\section{Minimum time step for monotone finite-element heat transients}
\label{app:monotone}

\subsection{Model, conventions and statement}

A metal clip on a power transistor receives heat through its lower face during a short circuit. The model is one-dimensional: $x$ runs from the heated face at $x=0$ through the clip thickness to an insulated face, and all quantities are taken per unit area. The conductivity $k$ and the volumetric heat capacity $c$ are constant, and $D=k/c$ is the diffusivity. The symbol $\theta$ denotes the temperature rise above a uniform reference temperature. It obeys
\begin{equation}
c\,\frac{\partial\theta}{\partial t}=k\,\frac{\partial^2\theta}{\partial x^2}+s,
\label{eq:heat}
\end{equation}
where $s\ge 0$ is the heat released per volume and time. The flux entering at $x=0$ is $q_0\ge 0$.

The thickness is divided into $N\ge 2$ linear elements of equal length $h$, with nodes $0,\dots,N$ and hat functions $N_i(x)$. Inserting $\theta=\sum_j N_j\theta_j$ into the weak form of \eqref{eq:heat} gives
\begin{equation}
\sum_j\left[\int cN_iN_j\,dx\;\frac{d\theta_j}{dt}+\int kN_i'N_j'\,dx\;\theta_j\right]=f_i,
\qquad
f_i=\int N_i s\,dx+q_0N_i(0).
\label{eq:weak}
\end{equation}
Since the hat functions are nonnegative, so are the nodal loads $f_i$. On one element the hat functions are $1-x/h$ and $x/h$, with $x$ measured from its left end. Their products integrate to $h/3$ on the diagonal and $h/6$ off it, and the products of their slopes integrate to $\pm 1/h$. Two elements meet at each interior node, so their diagonal contributions add.

Backward Euler evaluates conduction and load at the new time. Dividing the equations by $ch$ and defining
\begin{equation}
r=\frac{D\,\Delta t}{h^2},\qquad \sigma_i=\frac{\Delta t}{ch}f_i=\frac{rh}{k}f_i,
\label{eq:r}
\end{equation}
one obtains
\begin{equation}
A\,\theta^{n+1}=M\theta^n+\sigma^{n+1},\qquad A=M+rK.
\label{eq:step}
\end{equation}
The dimensionless consistent mass matrix $M$ has diagonal entries $2/3$ in the interior and $1/3$ at the ends, and entries $1/6$ between neighbours. The dimensionless stiffness matrix $K$ has diagonal entries $2$ in the interior and $1$ at the ends, and entries $-1$ between neighbours. All other entries vanish. Mass lumping replaces $M$ in both places of \eqref{eq:step} by the diagonal matrix $L$ of its row sums, which are $1$ in the interior and $1/2$ at the ends.

A step is called monotone if nonnegative $\theta^n$ and nonnegative $\sigma^{n+1}$ yield nonnegative $\theta^{n+1}$ for every such choice of data. Linear interpolation then keeps the rise nonnegative between the nodes as well. The statement to be derived is
\begin{equation}
\text{consistent mass: monotone}\iff \Delta t\ge\frac{h^2}{6D};
\qquad
\text{lumped mass: monotone for every }\Delta t>0.
\label{eq:claim}
\end{equation}

\subsection{First derivation: signs in the matrix rows}

\paragraph{Splitting the matrix.}
Comparing entries shows that $M=L-K/6$. In the interior the diagonal is $1-2/6=2/3$, at the ends it is $1/2-1/6=1/3$, and between neighbours the entry is $1/6$. Hence
\begin{equation}
A=L+\beta K,\qquad \beta=r-\frac16 .
\label{eq:split}
\end{equation}
The matrix on the left of a consistent step is therefore the matrix of a lumped step whose duration is shortened by $h^2/(6D)$. Its entries between neighbours are $-\beta=1/6-r$. They are nonpositive precisely when $r\ge 1/6$, which is $\Delta t\ge h^2/(6D)$.

The step has a unique solution for every $r>0$. The element mass matrix, divided by $ch$, has eigenvalues $1/6$ and $1/2$, so $M$ is positive definite. The quadratic form of $K$ is the sum of the squared differences between neighbours, so $K$ is positive semidefinite, and $A$ is positive definite.

\paragraph{A sufficiently long step is monotone.}
Let $\beta\ge 0$ and write $b=M\theta^n+\sigma^{n+1}$. All entries of $M$ are nonnegative, so $b\ge 0$ for nonnegative data. Let $m$ be a node at which $\theta^{n+1}$ takes its smallest value. Then
\begin{equation}
(K\theta^{n+1})_m=\sum_{j\ \text{next to}\ m}\left(\theta_m^{n+1}-\theta_j^{n+1}\right)\le 0,
\label{eq:min}
\end{equation}
and row $m$ of the step gives
\begin{equation}
L_{mm}\theta_m^{n+1}=b_m-\beta(K\theta^{n+1})_m\ge b_m\ge 0 .
\label{eq:minrow}
\end{equation}
The smallest new value is nonnegative, and so are all the others.

Without load, the same argument bounds the new temperatures by the old ones. The rows of $K$ sum to zero and those of $M$ and $L$ have equal sums, so a uniform temperature is reproduced by the step. Subtracting the smallest old value from all temperatures leaves nonnegative data, whose new values are nonnegative. Subtracting all temperatures from the largest old value gives the upper bound.

\paragraph{A shorter step fails under heating.}
Let $0<r<1/6$. The entries between neighbours, $a_1=1/6-r$, are now positive, as are the diagonal entries $a_0=2/3+2r$ in the interior and $a_0/2$ at the ends. Start from $\theta^n=0$ and heat the lower face, so that $\sigma_0>0$ is the one nonzero load. Suppose that the result were nonnegative. Row $1$ reads
\begin{equation}
a_1\theta_0+a_0\theta_1+a_1\theta_2=0
\label{eq:rowone}
\end{equation}
if $N\ge 3$. For $N=2$ node $1$ is still an interior node, so the same row applies. A sum of nonnegative terms vanishes when each term vanishes, whence $\theta_0=\theta_1=0$. Row $0$, however, demands $a_0\theta_0/2+a_1\theta_1=\sigma_0>0$. The contradiction shows that some node falls below the reference temperature although heat has been added and none removed.

\paragraph{A shorter step also fails without heating.}
Let $\theta^n=e_0$, a unit rise at node $0$ and zero elsewhere, and let $\psi=A^{-1}e_0$. Eliminating $K$ between $M=L-K/6$ and \eqref{eq:split} yields
\begin{equation}
M=\frac{r}{\beta}L-\frac{1}{6\beta}A,
\qquad
\theta^{n+1}_i=\frac{r}{2\beta}\,\psi_i\quad(i\ge 1),
\label{eq:hotend}
\end{equation}
where $L_{00}=1/2$ has been used. Since $\beta<0$, nonnegative new values at $i\ge1$ would require $\psi_i\le 0$ there. The last row, $a_1\psi_{N-1}+a_0\psi_N/2=0$, would then force $\psi_{N-1}=\psi_N=0$. The preceding rows, taken in turn down to row $1$, would give $\psi_i=0$ for all $i$, in conflict with $A\psi=e_0$. Undershoot thus arises from the initial temperatures alone.

\paragraph{Lumping.}
With $M$ replaced by $L$, the matrix on the left is $L+rK$. It has the form \eqref{eq:split} with $r$ in place of $\beta$, and the right-hand side $L\theta^n+\sigma^{n+1}$ is nonnegative. Since $r>0$ for every $\Delta t>0$, equations \eqref{eq:min} and \eqref{eq:minrow} apply with this replacement. Both parts of \eqref{eq:claim} are proved.

\subsection{Second derivation: the response of an unbounded mesh}

\paragraph{Fourier form.}
Let the nodes now be all integers $j$, with the interior rows of $M$ and $K$ everywhere. A sequence $u_j$ is represented by $\hat u(\varphi)=\sum_j u_je^{-ij\varphi}$. The two matrices become multiplications by
\begin{equation}
\hat M=\frac{2+\cos\varphi}{3},\qquad \hat K=2(1-\cos\varphi),
\label{eq:symbols}
\end{equation}
so that
\begin{equation}
\hat A=\hat M+r\hat K=1+2\left(r-\frac16\right)(1-\cos\varphi).
\label{eq:Ahat}
\end{equation}
At $\varphi=0$ this equals $1$, and at $\varphi=\pi$ it equals $1/3+4r$. Because $\hat A$ is linear in $\cos\varphi$, it lies between these two positive values and can be inverted.

\paragraph{Response to a nodal load.}
Let $g_j$ be the temperature produced by $\sigma_0=1$ with all other data zero. Its transform is $1/\hat A$. Define
\begin{equation}
w=\sqrt{\frac13+4r},\qquad \rho=\frac{w-1}{w+1}.
\label{eq:w}
\end{equation}
Since $w>0$, one has $|\rho|<1$. The geometric series gives
\begin{equation}
\sum_j\rho^{|j|}e^{-ij\varphi}=\frac{1-\rho^2}{1-2\rho\cos\varphi+\rho^2}.
\label{eq:geom}
\end{equation}
Insert $1-\rho^2=4w/(w+1)^2$, $1+\rho^2=2(w^2+1)/(w+1)^2$ and $2\rho=2(w^2-1)/(w+1)^2$. The right-hand side becomes
\begin{equation}
\frac{2w}{(w^2+1)-(w^2-1)\cos\varphi}=\frac{w}{\hat A},
\label{eq:match}
\end{equation}
because $w^2-1=4(r-1/6)$. Therefore
\begin{equation}
g_j=\frac{\rho^{|j|}}{w}.
\label{eq:g}
\end{equation}

\paragraph{Response to an initial temperature.}
Let $P_j$ be the new temperature that follows from a unit rise at node $0$ without load. It is $g$ acted on by $M$, that is $P_j=(g_{j-1}+4g_j+g_{j+1})/6$. At the node itself,
\begin{equation}
P_0=\frac{2+\rho}{3w}>0 .
\label{eq:P0}
\end{equation}
For $j\ne0$ the sum is $\rho^{|j|-1}(1+4\rho+\rho^2)/(6w)$. With \eqref{eq:w}, $1+4\rho+\rho^2=(6w^2-2)/(w+1)^2=24r/(w+1)^2$, and hence
\begin{equation}
P_j=\frac{4r}{w(w+1)^2}\,\rho^{|j|-1},\qquad j\ne 0 .
\label{eq:P}
\end{equation}

\paragraph{Reading off the threshold.}
The new temperatures for bounded data are the sums
\begin{equation}
\theta_j^{n+1}=\sum_l P_{j-l}\,\theta_l^n+\sum_l g_{j-l}\,\sigma_l^{n+1}.
\label{eq:conv}
\end{equation}
They converge because $|\rho|<1$, and convolution of $A\theta^{n+1}$ with $g$ shows that no other bounded solution exists. The step is monotone exactly when all $P_j$ and all $g_j$ are nonnegative. By \eqref{eq:g} and \eqref{eq:P} this holds when $\rho\ge0$, hence when $w\ge1$, hence when $r\ge1/6$.

If $r<1/6$, then $\rho<0$ and the failures can be located. A load cools the nearest neighbours of the loaded node, since $g_1=\rho/w<0$. An initially hot node warms its nearest neighbours, since $P_1>0$, but cools the second neighbours, since $P_2=\rho P_1<0$. At the threshold $\rho=0$: a load warms its own node alone, and an initial rise is shared in the proportions $1/6$, $2/3$, $1/6$.

\paragraph{Lumping.}
The lumped mass has the multiplier $1$, and the one on the left is $1+2r(1-\cos\varphi)$. Equations \eqref{eq:geom} and \eqref{eq:match} apply with $w$ replaced by $w_L=\sqrt{1+4r}$. Both responses are then equal to
\begin{equation}
g^L_j=P^L_j=\frac{\rho_L^{|j|}}{w_L},\qquad \rho_L=\frac{w_L-1}{w_L+1}.
\label{eq:lump}
\end{equation}
Since $w_L>1$ for every $\Delta t>0$, all these values are positive. This is the second part of \eqref{eq:claim}.

\subsection{A heated clip}

Consider a model clip with an assumed thickness of 0.5 mm, an assumed diffusivity of 100 mm$^2$/s and an assumed conductivity of 400 W/(m\,K). A short circuit of 5 $\mu$s sends a flux of 100 W/mm$^2$ into its lower face. Ten elements of length 0.05 mm cover the thickness. Consistent mass then requires
\begin{equation}
\Delta t\ge\frac{h^2}{6D}=4.17\ \mu\mathrm{s}.
\label{eq:number}
\end{equation}
Two steps of this length exceed the duration of the short circuit. Suppose that a step of 1 $\mu$s is chosen to resolve it. This gives $r=0.0400$, which lies below $1/6$.

For a clip extending without limit above the heated face, reflection about $x=0$ turns the end row into an interior row with twice the load. The first step from the reference temperature is therefore
\begin{equation}
\theta_j=\frac{2rhq_0}{kw}\,\rho^{j},\qquad j\ge0,
\label{eq:face}
\end{equation}
and gives −0.249 K at node $1$. Solving the ten-element system \eqref{eq:step} gives the following rises after the first step.

\begin{center}
\begin{tabular}{lcc}
Node & Consistent mass (K) & Lumped mass (K)\\
\hline
0 & 1.42 & 0.928\\
1 & −0.249 & 0.0344\\
2 & 0.0435 & 0.00128
\end{tabular}
\end{center}

The consistent solution cools node $1$ below its starting temperature; the lumped solution does not. Both contain the same heat. Summing all rows of \eqref{eq:step} removes $K$, whose columns sum to zero, and leaves $\sum_iL_{ii}\theta_i=\sigma_0$ for either mass matrix. The undershoot is thus a misplacement of heat, and a correct energy balance does not reveal it.

The plot below shows the rise at node 1 after the first step against the length of that step, for a clip extending without limit above the heated face, with $h=0.05$ mm and the flux and material values held fixed. With consistent mass the rise is negative for short steps and changes sign at $\Delta t=h^2/(6D)=4.17\ \mu$s. With lumped mass it is positive throughout.

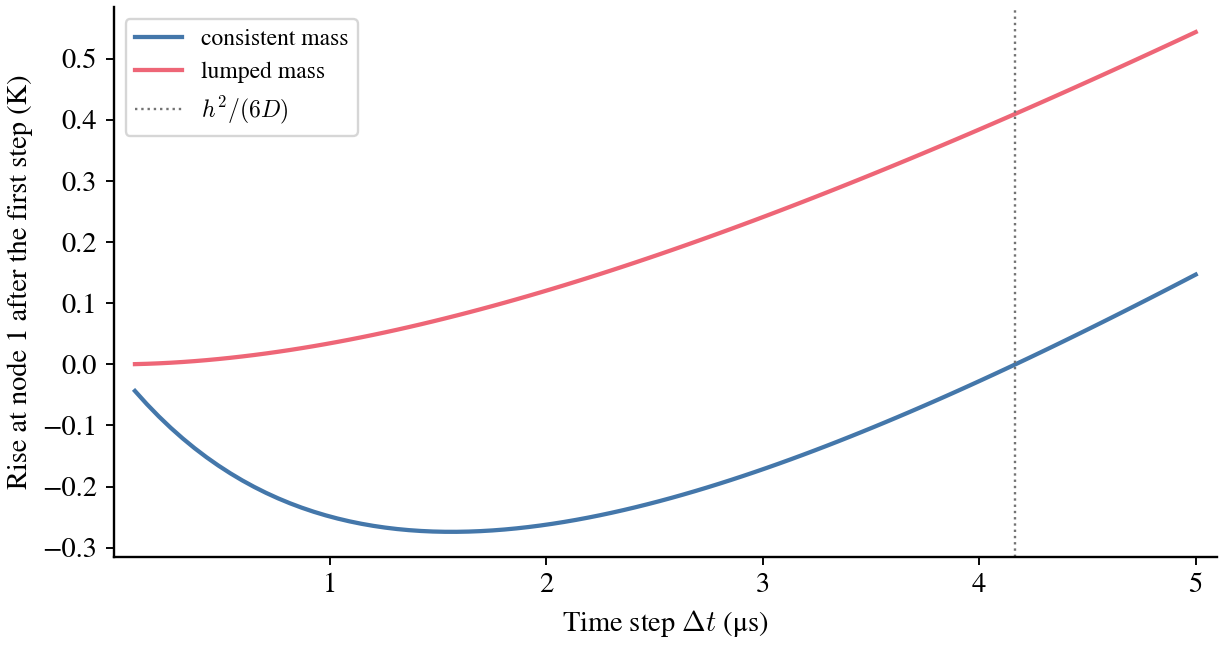

If consistent mass and the chosen step are to be kept, the mesh must satisfy
\begin{equation}
h\le\sqrt{6D\,\Delta t}=24.5\ \mu\mathrm{m},
\label{eq:mesh}
\end{equation}
which takes at least 21 equal elements. Refining the mesh at a fixed time step restores monotonicity, whereas refining the time step at a fixed mesh destroys it. Halving both turns $r$ into $2r$ and so moves the calculation towards the monotone side.

\subsection{What each route assumes}

Both routes assume linear elements, backward Euler, constant properties within the step, and nonnegative nodal loads evaluated at the new time. The equivalence in \eqref{eq:claim} refers to all nonnegative data; a particular set of data may stay nonnegative at a shorter step.

The first route assumes a finite bar with at least two equal elements and prescribed fluxes at its ends. It uses the signs of matrix entries and the connection of neighbouring nodes, and it gives no amplitude for the undershoot. Its sufficiency part extends to unequal elements and layers. For element $e$, with $B$ the two-by-two matrix having $1$ on the diagonal and $-1$ off it, the contribution to the unscaled matrix is
\begin{equation}
\frac{c_eh_e}{2}\,I+\left(\frac{k_e\Delta t}{h_e}-\frac{c_eh_e}{6}\right)B .
\label{eq:element}
\end{equation}
If every bracket is nonnegative, the argument at the coldest node goes through unchanged. It is therefore sufficient that $\Delta t$ be at least the largest value of $h_e^2/(6D_e)$ in the stack.

The second route assumes an unbounded mesh of equal elements with the same properties everywhere, and bounded data. These premises make the Fourier form diagonal. In return the route gives the sign, place and size of each response. Reflection about an insulated end carries its results to a bar with ends, because the reflected data remain bounded and nonnegative. It does not cover unequal elements, for which the rows are no longer shifted copies of one another.